# When a constant leak does not cancel

A thin-oxide capacitor often leaks: it behaves like a capacitance $C$ with a conductance $G$ in parallel. Its contacts add an unknown resistance in series. One reading of the complex impedance $Z$ gives only two numbers, too few for three unknowns. But the series resistance affects only the real part of $Z$, so the imaginary part is free of it. At angular frequency $\omega$ one therefore forms

$$F=-\frac{\omega}{\mathrm{Im}\,Z}=\omega^2C+\frac{G^2}{C}.$$

A second reading then allows the leak to be removed as well:

$$C_x=\frac{F_1-F_2}{\omega_1^2-\omega_2^2}.$$

If $C$ and $G$ are the same at both frequencies, the term $G^2/C$ cancels and $C_x=C$. The figure applies this recipe to a model metal–oxide–silicon capacitor. Its leak is held constant and made large enough for its effect to be visible.

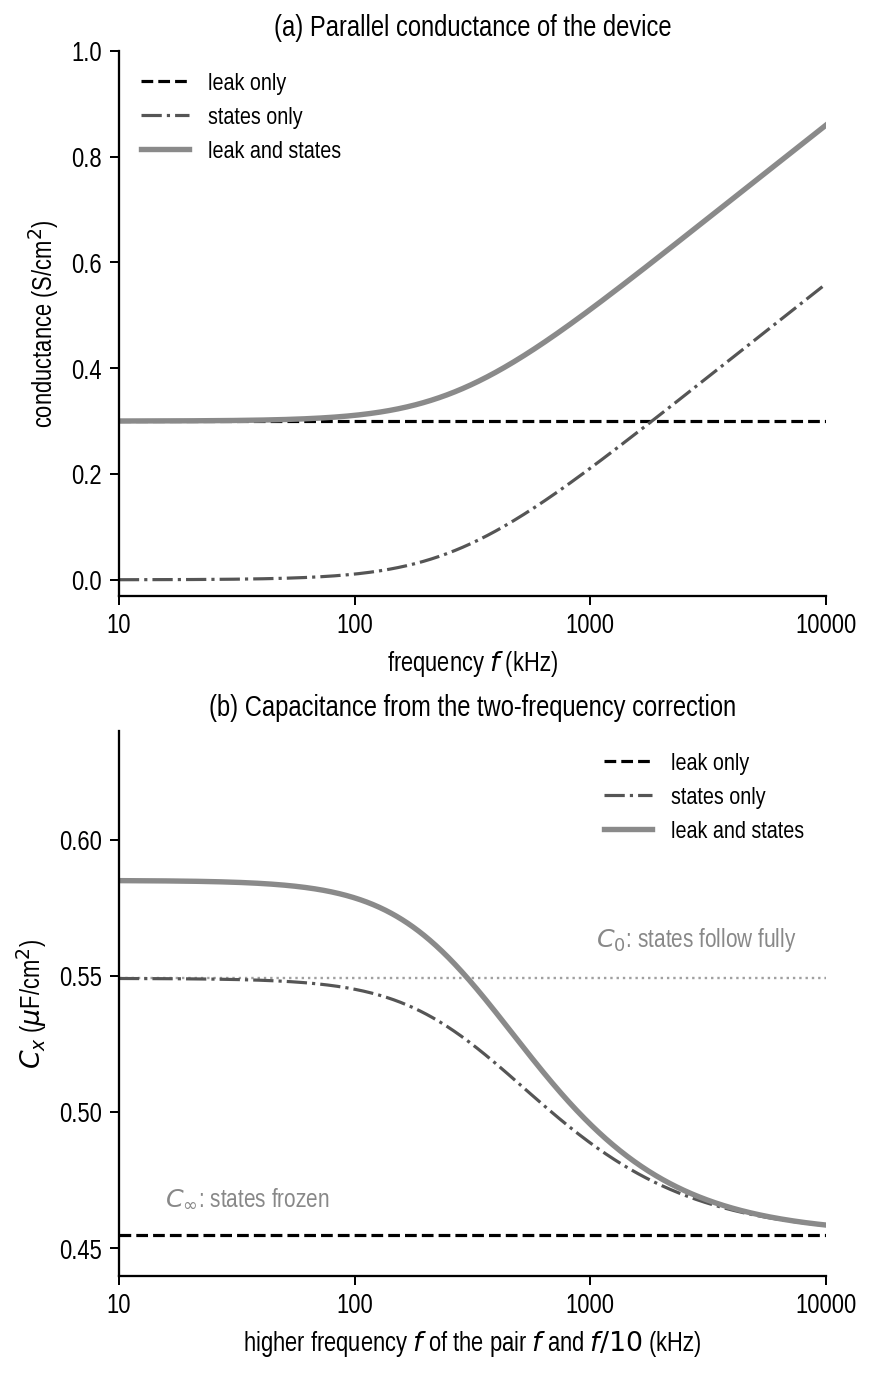

**A leak alone.** Follow the black dashed line in both panels. The conductance in (a) is constant, so the subtraction removes it completely. The result in (b) is the true capacitance, $C_\infty$, at every frequency.

**States alone.** Now remove the leak and add interface states, electronic levels at the oxide–silicon boundary that trade charge with the silicon at a finite rate. At low frequency they keep up with the voltage and their charge adds to the capacitance, so the dash-dotted curve in (b) starts at $C_0$. At high frequency they hardly respond, and the curve approaches $C_\infty$. In between, their charge lags behind the voltage. This lag dissipates energy, which appears in (a) as a conductance $G_s$ that grows with frequency.

**Both together.** In (a) the solid curve is simply the sum of the other two. At its left end it is indistinguishable from the leak alone, as if the states caused no loss. Yet at the left end of (b) the solid curve lies above $C_0$, higher than either disturbance produces by itself.

The reason is the square in $F$. With a leak $G_L$,

$$(G_L+G_s)^2=G_L^2+2G_LG_s+G_s^2.$$

The first term is constant, but the middle one is not: the leak multiplies the small loss of the states. To estimate its effect, take the pair 100 and 10 kHz. Panel (a) gives $G_L=0.3$ and, at 100 kHz, $G_s\approx0.01$ S/cm²; at 10 kHz $G_s$ is negligible. With $C\approx0.55$ µF/cm² and $\omega_1^2-\omega_2^2\approx3.9\times10^{11}$ s⁻²,

$$\frac{2(0.3)(0.01)}{(0.55\times10^{-6})(3.9\times10^{11})}\approx0.03\times10^{-6}\ \text{F/cm}^2.$$

Compare this with the vertical gap between the solid and dash-dotted curves at 100 kHz in (b): the middle term supplies most of it.

Going still lower in frequency does not help. There $G_s$ shrinks as $\omega^2$, but so does the denominator of $C_x$. Their ratio stays fixed, and the solid curve levels off instead of falling back to $C_0$.